# Oxide depth removed by one sealed fill of hydrogen fluoride: limits and scaling

## 1. Model

A rigid chamber of gas volume $V$ is filled with HF to a pressure $p$, sealed, and held at temperature $T$. Silicon dioxide is exposed over an area $A$ and reacts by

$$\mathrm{SiO_2(s)+4\,HF(g)\rightarrow SiF_4(g)+2\,H_2O(g)}.\tag{1}$$

Pressures are partial pressures; an inert carrier is left out of all sums. $R$ is the gas constant. The premises are:

1. The gases are ideal and HF is monomeric. The fill contains no reaction products.
2. Reaction (1) is the sole source or sink of HF.
3. The oxide has a constant molar volume $V_{\rm ox}$ and a constant exposed area. The depth $d$ is the mean over that area, and the film is not etched through.
4. No species condenses.
5. The gas volume stays at $V$.

Each later section names the premises it changes or adds and keeps the rest.

**Setting.** The chamber has $V$ = 0.01 m³ (10 litres) and is filled to $p$ = 1 kPa at $T$ = 300 K. One face of a wafer of diameter 200 mm is covered with oxide, so $A$ = 314 cm². The oxide is a model solid with an assumed $V_{\rm ox}$ = 27 cm³/mol. Every number that rests on an assumed parameter belongs to the model.

## 2. The depth limit

The fill contains $n_0=pV/RT$ moles of HF. Let $x$ be the fraction consumed. By (1), $n_0x/4$ moles of oxide are removed, and $n_0x/4$ moles of SiF₄ and $n_0x/2$ moles of water appear:

$$p_{\rm HF}=p(1-x),\qquad p_{\rm SiF_4}=\frac{px}{4},\qquad p_{\rm H_2O}=\frac{px}{2}.\tag{2}$$

The removed volume is $Ad=V_{\rm ox}n_0x/4$. Since $x\le1$,

$$d=x\,d_0\le d_0,\qquad \boxed{d_0=\frac{pV\,V_{\rm ox}}{4RTA}}\tag{3}$$

No rate law enters (3). Complete conversion, $x=1$, reaches the limit and leaves $p/2$ of added water vapour and $p/4$ of SiF₄.

The sum of the pressures (2) is $P=p(1-x/4)$, which falls from $p$ to $3p/4$. Eliminating $x$ gives the depth from the pressure drop at any stage:

$$d=\frac{V\,V_{\rm ox}}{RTA}\,(p-P).\tag{4}$$

| Quantity in the setting | Value |
|---|---|
| HF in the fill, $n_0$ | 0.00401 mol |
| Largest oxide volume, $Ad_0$ | 27.1 mm³ |
| Depth limit, $d_0$ | 861 nm |
| Added water vapour at $x=1$ | 500 Pa |
| SiF₄ at $x=1$ | 250 Pa |
| Total pressure at $x=1$ | 750 Pa |
| Depth per unit pressure drop | 3.45 nm/Pa |

## 3. Dimensional analysis

The six quantities $d_0$, $p$, $V$, $A$, $V_{\rm ox}$ and $RT$ contain three independent dimensions: length, energy and amount of substance. The Buckingham theorem gives three groups. With

$$L=\frac VA,\qquad \varepsilon=\frac{pV_{\rm ox}}{RT},$$

they are $d_0/L$, $\varepsilon$ and $A/L^2$. Here $L$ is the height of the gas column per unit of oxide area, and $\varepsilon$ is the molar density of the gas divided by that of the solid.

Joining two identical chambers doubles $V$ and $A$. It leaves $d_0$, $L$ and $\varepsilon$ unchanged and doubles $A/L^2$. The same holds for any number of chambers, so the third group drops out and $d_0=Lf(\varepsilon)$. The stoichiometry fixes the function:

$$\frac{d_0}{L}=\frac{\varepsilon}{4}.\tag{5}$$

In the setting $L$ = 31.8 cm and $\varepsilon$ = 1.08 × 10⁻⁵.

The limit is linear in $p$, $V$ and $V_{\rm ox}$ and inverse in $A$. At fixed fill pressure it varies as $1/T$. Heating a fill that is already sealed leaves $n_0$, and hence $d_0$, unchanged.

**Volume freed by the etch.** Drop premise 5. The gas volume becomes $V+Ad=V(1+\varepsilon x/4)$. The depth limit is a count of moles and does not change. The final water pressure becomes

$$p_{\rm H_2O}=\frac{p/2}{1+\varepsilon/4}.$$

- For $\varepsilon\ll4$: $p_{\rm H_2O}=(p/2)(1-\varepsilon/4+\dots)$.
- For $\varepsilon\gg4$, within the ideal-gas premise: $p_{\rm H_2O}=(2RT/V_{\rm ox})(1-4/\varepsilon+\dots)$. The products occupy mainly the space that the oxide has left.

The crossover $\varepsilon=4$ is the point $d_0=L$. In the setting, premise 5 overstates the final pressures by a fraction 2.71 × 10⁻⁶.

## 4. Film thickness and area

Give the film a uniform thickness $h$, let it recede uniformly, and let the reaction run until one reactant is gone. Then

$$d=\min(h,d_0),\qquad x=\min(1,h/d_0).$$

**Thin film, $h<d_0$.** The oxide runs out. HF remains at $p(1-h/d_0)$, and the added water pressure is

$$\frac p2\,\frac{h}{d_0}=\frac{2RTAh}{V\,V_{\rm ox}},$$

which is independent of $p$.

**Thick film, $h>d_0$.** The HF runs out. The added water pressure is $p/2$, independent of $h$ and $A$. Clearing the film takes $\lceil h/d_0\rceil$ fills, each run until one reactant is gone.

The two branches meet in a kink at $h=d_0$, with no correction terms. Solving this condition for pressure or for area gives

$$p_h=\frac{4RTAh}{V\,V_{\rm ox}},\qquad A_h=\frac{pV\,V_{\rm ox}}{4RTh}.$$

A film of $h$ = 2000 nm in the setting needs 3 fills. One fill suffices if the pressure is at least 2.32 kPa, or if the exposed area is at most 135 cm².

## 5. Exposure time and loading

Add a rate law. The gas is well mixed, the reaction is irreversible, and HF is consumed at a molar flux $kc$. Here $c$ is the HF concentration and $k$ is a constant velocity, independent of the products. The balance $V\,dc/dt=-kAc$ gives

$$d=d_0\left(1-e^{-u}\right),\qquad u=\frac t\tau,\qquad \tau=\frac{V}{kA}=\frac Lk.\tag{6}$$

The initial etch rate is $v_0=d_0/\tau=k\varepsilon/4$, which contains neither $V$ nor $A$. The group $u=kAt/V$ is small for a short exposure, a slow surface, a small area or a large chamber.

**Rate-limited regime, $u\ll1$.** Expanding the exponential,

$$d=v_0t\left(1-\frac u2+\dots\right).$$

As $A\to0$ at fixed $t$, the limit $d_0$ diverges but the depth tends to $v_0t$.

**Supply-limited regime, $u\gg1$.** The depth falls short of $d_0$ by the fraction $e^{-u}$. The constant $k$ enters through this correction alone. Coming within a fraction $\delta$ of the limit takes $t=\tau\ln(1/\delta)$.

The asymptotes $v_0t$ and $d_0$ cross at $u=1$.

**Loading.** Define the loading exponent $\Lambda=\partial\ln d/\partial\ln A$ at fixed $p$, $V$, $T$ and $t$. Since $d_0\propto1/A$ and $u\propto A$,

$$\Lambda=-1+\frac{u}{e^u-1}.\tag{7}$$

- For $u\ll1$: $\Lambda=-u/2+u^2/12+\dots$
- For $u\gg1$: $\Lambda=-1+ue^{-u}+\dots$

The midpoint $\Lambda=-1/2$ lies at $u$ = 1.26. The depth depends on $V$ and $A$ through their ratio, so the exponent for volume is $-\Lambda$. The exponent for time is $\partial\ln d/\partial\ln t=u/(e^u-1)=1+\Lambda$. Sensitivity to timing and sensitivity to area therefore sum to one in magnitude: lowering one raises the other.

With an assumed $k$ = 1 mm/s, $\tau$ = 318 s and $v_0$ = 2.71 nm/s. An exposure of 60 s has $u$ = 0.188, removes 148 nm and has $\Lambda$ = −0.0913. For that exposure, $u=1$ is reached at an area of 0.167 m².

## 6. Diffusion to the surface

Keep the surface law of Section 5 and drop perfect mixing. Model the gas as a column $0<z<L$, with the oxide at $z=0$ and an inert wall at $z=L$. HF starts uniform and moves by Fick's law with constant diffusivity $D$ and no bulk flow:

$$\partial_tc=D\,\partial_z^2c,\qquad D\,\partial_zc\big|_{0}=kc\big|_0,\qquad \partial_zc\big|_L=0.$$

The modes $\cos[\lambda(1-z/L)]\exp(-\lambda^2Dt/L^2)$ satisfy the equation and the wall condition. The surface condition requires

$$\lambda\tan\lambda=\mathrm{Da},\qquad \mathrm{Da}=\frac{kL}{D},\tag{8}$$

where Da is the Damköhler number. Every mode decays, and HF leaves through the oxide surface alone. The final depth is therefore $d_0$ for any $D>0$.

The late approach to $d_0$ is set by the smallest root, $0<\lambda_1<\pi/2$:

$$\tau_1=\frac{L^2}{D\lambda_1^2}=\tau\,\frac{\tan\lambda_1}{\lambda_1}.$$

**Surface control, $\mathrm{Da}\ll1$.** Here $\lambda_1^2\simeq\mathrm{Da}$ and $\tan\lambda_1/\lambda_1\simeq1+\lambda_1^2/3$, so

$$\tau_1=\frac Lk\left(1+\frac{\mathrm{Da}}{3}+\dots\right).$$

**Diffusion control, $\mathrm{Da}\gg1$.** Put $\lambda_1=\pi/2-\eta$. Equation (8) becomes $\tan\eta=\lambda_1/\mathrm{Da}$, so $\eta\simeq\pi/(2\,\mathrm{Da})$ and

$$\tau_1=\frac{4L^2}{\pi^2D}\left(1+\frac{2}{\mathrm{Da}}+\dots\right).$$

The leading terms cross at $\mathrm{Da}=\pi^2/4$, that is, at $L=\pi^2D/4k$. Well below this height the depth limit and the decay time both grow as $L$. Well above it the time grows as $L^2$, and the ratio $d_0/\tau_1$ falls as $(\pi/4)^2D\varepsilon/L$.

With an assumed $D$ = 10 cm²/s, Da = 0.318 and $\tau_1$ = 353 s. The small-Da formula gives 352 s. The crossover height is 2.47 m, so the setting lies on the side of surface control.

## 7. Repeated fills

Return to the well-mixed law (6). Each cycle consists of an exposure $t$ and a dead time $t_0$, during which all gas is removed and the chamber is refilled. With $b=t_0/\tau$, the mean etch rate is

$$\bar v=v_0\,\frac{1-e^{-u}}{u+b}.$$

It vanishes as $u\to0$ and as $u\to\infty$. Its derivative is zero where $e^{-u}(u+b)=1-e^{-u}$, that is,

$$e^{u_*}-1-u_*=b.\tag{9}$$

The left side rises monotonically from zero, so there is one maximum. At it,

$$\bar v_*=v_0e^{-u_*},\qquad x_*=1-e^{-u_*},\qquad \frac{\bar v_*}{v_0}+x_*=1.$$

**Short dead time, $b\ll1$.** Equation (9) reads $u_*^2/2+u_*^3/6+\dots=b$. Hence

$$u_*=\sqrt{2b}-\frac b3+\dots,\qquad \bar v_*=v_0\left(1-\sqrt{2b}+\dots\right).$$

The fastest cycle converts a fraction of about $\sqrt{2b}$ of each fill.

**Long dead time, $b\gg1$.** Iterating $u_*=\ln(1+b+u_*)$ gives

$$u_*=\ln b+\frac{1+\ln b}{b}+\dots,\qquad \bar v_*=\frac{d_0}{t_0}\left(1-\frac{1+\ln b}{b}+\dots\right).$$

The rate tends to one depth limit per dead time.

The crossover $x_*=1/2$ has $u_*=\ln2$ and $b=1-\ln2$. With an assumed $t_0$ = 30 s, $b$ = 0.0942. The best exposure is then 129 s, converts a fraction 0.333 of the HF, and gives $\bar v_*$ = 1.81 nm/s.

## 8. Chemical equilibrium

Let (1) be reversible, with the solid at unit activity. The law of mass action, written with a constant $K$ of dimension inverse pressure, is

$$K=\frac{p_{\rm SiF_4}\,p_{\rm H_2O}^2}{p_{\rm HF}^4}.$$

Inserting (2) gives the equilibrium conversion $x_e$:

$$\frac{x_e^3}{(1-x_e)^4}=\kappa,\qquad \kappa=2^4pK.\tag{10}$$

The left side rises monotonically from zero to infinity on $0<x_e<1$. There is one root, and the final depth $x_ed_0$ is below $d_0$ for every finite $K$.

**Low pressure, $\kappa\ll1$.** Write (10) as $x_e=\kappa^{1/3}(1-x_e)^{4/3}$ and iterate once:

$$x_e=\kappa^{1/3}\left(1-\tfrac43\kappa^{1/3}+\dots\right).$$

The depth then scales as $p^{4/3}$.

**High pressure, $\kappa\gg1$.** Write (10) as $1-x_e=\kappa^{-1/4}x_e^{3/4}$ and iterate once:

$$1-x_e=\kappa^{-1/4}\left(1-\tfrac34\kappa^{-1/4}+\dots\right).$$

The depth approaches the linear law (3). To leading order, halving the unconverted fraction takes $2^4$ times the pressure.

The crossover $x_e=1/2$ lies at $\kappa=2$, or $p=2^{-3}/K$. With an assumed $K$ = 1 × 10⁷ Pa⁻¹, that pressure is 1.25 × 10⁻⁸ Pa. The setting has $\kappa$ = 1.60 × 10¹¹ and $1-x_e$ = 0.00158. The residual HF pressure is 1.58 Pa, and the depth falls short of $d_0$ by 1.36 nm.

## 9. Uptake by the walls

Change premise 2. Walls of area $A_w$ bind up to $\sigma$ HF molecules per unit area, irreversibly and before any etching. Let $p$ be the pressure before this uptake. With $k_B$ the Boltzmann constant, the wall capacity corresponds to a pressure

$$p_0=\frac{\sigma A_wk_BT}{V}.$$

Complete conversion of the remaining HF gives

$$d=d_0\max\left(0,\,1-\frac{p_0}{p}\right).\tag{11}$$

**Small fill, $p\le p_0$.** The walls take all the HF and no oxide is removed.

**Large fill, $p>p_0$.** The relative loss is $p_0/p$, and it equals one half at $p=2p_0$. The absolute loss is

$$d_0-d=\frac{\sigma A_wV_{\rm ox}}{4N_AA},$$

where $N_A$ is the Avogadro constant. This offset contains neither $p$ nor $V$, so the line $d(p)$ keeps its slope and shifts its intercept to $p_0$. At fixed $p$ and $A_w$, the threshold is a smallest volume, $V_0=\sigma A_wk_BT/p$.

With assumed values $\sigma$ = 5 nm⁻² and $A_w$ = 0.3 m², the threshold is $p_0$ = 0.621 Pa. The depth offset is 0.535 nm, and $V_0$ = 6.21 cm³.

## 10. Association of HF

Change premise 1. The fill is an ideal mixture of monomers at pressure $p_1$ and dimers at pressure $K_2p_1^2$, in equilibrium, with no larger clusters. The fill pressure is $p=p_1+K_2p_1^2$. With $y=K_2p$, the positive root is

$$\frac{p_1}{p}=\frac{2}{1+\sqrt{1+4y}}.$$

A dimer counts once in the pressure and supplies two HF units as the monomer is consumed. The available amount is $(p_1+2K_2p_1^2)V/RT=(2p-p_1)V/RT$. Complete conversion therefore removes

$$d=g\,d_0,\qquad g=2-\frac{2}{1+\sqrt{1+4y}}.\tag{12}$$

- For $y\ll1$: $g=1+y-2y^2+\dots$, so the first correction to the depth is quadratic in $p$.
- For $y\gg1$: $g=2-y^{-1/2}+1/(2y)+\dots$, so the depth is again linear in $p$, with twice the slope.

The crossover $g=3/2$ lies at $y=2$. Since $g>1$ for $y>0$, an associated fill can remove more than $d_0$: the monomer premise is needed for (3) to be an upper bound. The added water vapour becomes $gp/2$.

With an assumed $K_2$ = 1 × 10⁻⁶ Pa⁻¹, the setting has $y$ = 0.00100. The limit rises by 0.860 nm.

## 11. Condensation of water

Change premise 4, and allow an initial water pressure $p_i$. Water condenses as a pure liquid at a saturation pressure $p_s>p_i$. In this model the liquid dissolves neither HF nor SiF₄, and the gas volume stays at $V$. Then

$$p_{\rm H_2O}=\min\left(p_i+\frac{px}{2},\,p_s\right).$$

Saturation is reached by the end of complete conversion if $p\ge p_c$, where

$$p_c=2(p_s-p_i).\tag{13}$$

**Below the threshold, $p<p_c$.** All product water stays in the gas, and the added vapour is $p/2$.

**Above the threshold, $p>p_c$.** The added vapour stays at $p_c/2$. The condensed fraction of the product water is

$$\phi=1-\frac{p_c}{p}.$$

It starts as $(p-p_c)/p_c$, reaches one half at $p=2p_c$, and tends to one at large $p$.

The HF balance does not involve the phase of the water, so $d_0$ is unchanged. Liquid first appears at $x=p_c/p$, which corresponds to the depth

$$d_c=\frac{(p_s-p_i)V\,V_{\rm ox}}{2RTA}.$$

This depth is independent of $p$. The largest depth that one fill can remove without forming liquid is $\min(d_0,d_c)$.

With an assumed $p_s$ = 3.5 kPa and a dry start, $p_c$ = 7 kPa and $d_c$ = 6030 nm. The fill of the setting forms no liquid as long as $p_i$ is below 3 kPa.

## 12. Crossovers and the range of the linear law

| Group | Small values | Large values | Crossover | Setting |
|---|---|---|---|---|
| $\varepsilon$ | fixed gas volume | freed volume dominates | 4 | 1.08 × 10⁻⁵ |
| $h/d_0$ | oxide runs out | HF runs out | 1 | 2.32 |
| $u$ | rate-limited | supply-limited | 1 | 0.188 |
| Da | surface control | diffusion control | $\pi^2/4$ | 0.318 |
| $b$ | best cycle uses little HF | best cycle uses most HF | $1-\ln2$ | 0.0942 |
| $\kappa$ | $d\propto p^{4/3}$ | $d\to d_0$ | 2 | 1.60 × 10¹¹ |
| $p/p_0$ | walls take the fill | oxide takes the fill | 2 | 1610 |
| $y$ | $d\to d_0$ | $d\to2d_0$ | 2 | 0.00100 |
| $p/p_c$ | no liquid | liquid forms | 1 | 0.143 |

Take each mechanism separately and require that it shift the final depth from $d_0$ by at most a fraction $\delta$ = 0.01. Solving (10), (11) and (12) for $p$, and adding the condition (13) for no liquid, gives:

| Mechanism | Condition | Bound in the model |
|---|---|---|
| Equilibrium | $p\ge(1-\delta)^3/[K(2\delta)^4]$ | 0.606 Pa |
| Wall uptake | $p\ge p_0/\delta$ | 62.1 Pa |
| Association | $p\le\delta/[K_2(1-\delta)^2]$ | 10.2 kPa |
| Condensation | $p\le p_c$ | 7 kPa |

In this model, with each mechanism taken separately, the linear law holds within $\delta$ from 62.1 Pa, set by the walls, to 10.2 kPa, set by association. Requiring no liquid as well lowers the upper end to 7 kPa. The fill of 1 kPa lies inside both ranges.

The falling wall loss and the rising association gain form a valley, which lies below $\delta$ = 0.01 between 62.1 Pa and 10.2 kPa. The curves give the relative shift $|d/d_0-1|$ against fill pressure from (10), (11) and (12), each mechanism taken separately, at $V$ = 0.01 m³ and $T$ = 300 K with the assumed $K$, $\sigma$, $A_w$ and $K_2$. The equilibrium loss falls only as about $p^{-1/4}$, but it is already below $\delta$ above 0.606 Pa and sets neither end of the range.

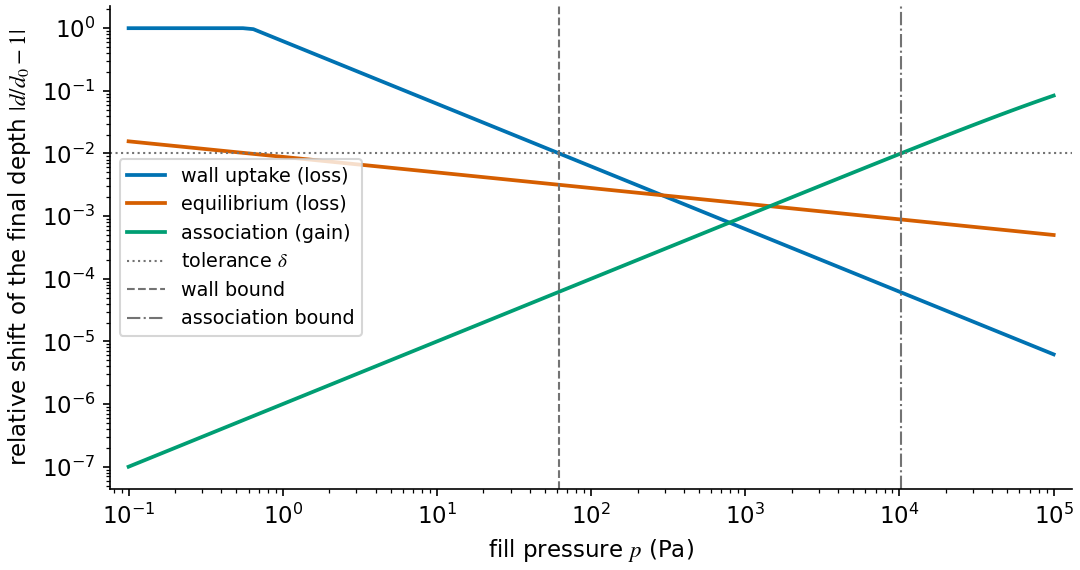

Under the rate law (6), coming within $\delta$ of the limit takes 1470 s. A sealed fill held that long on a film thicker than $d_0$ removes 853 nm of the possible 861 nm, and adds 495 Pa of the possible 500 Pa of water vapour.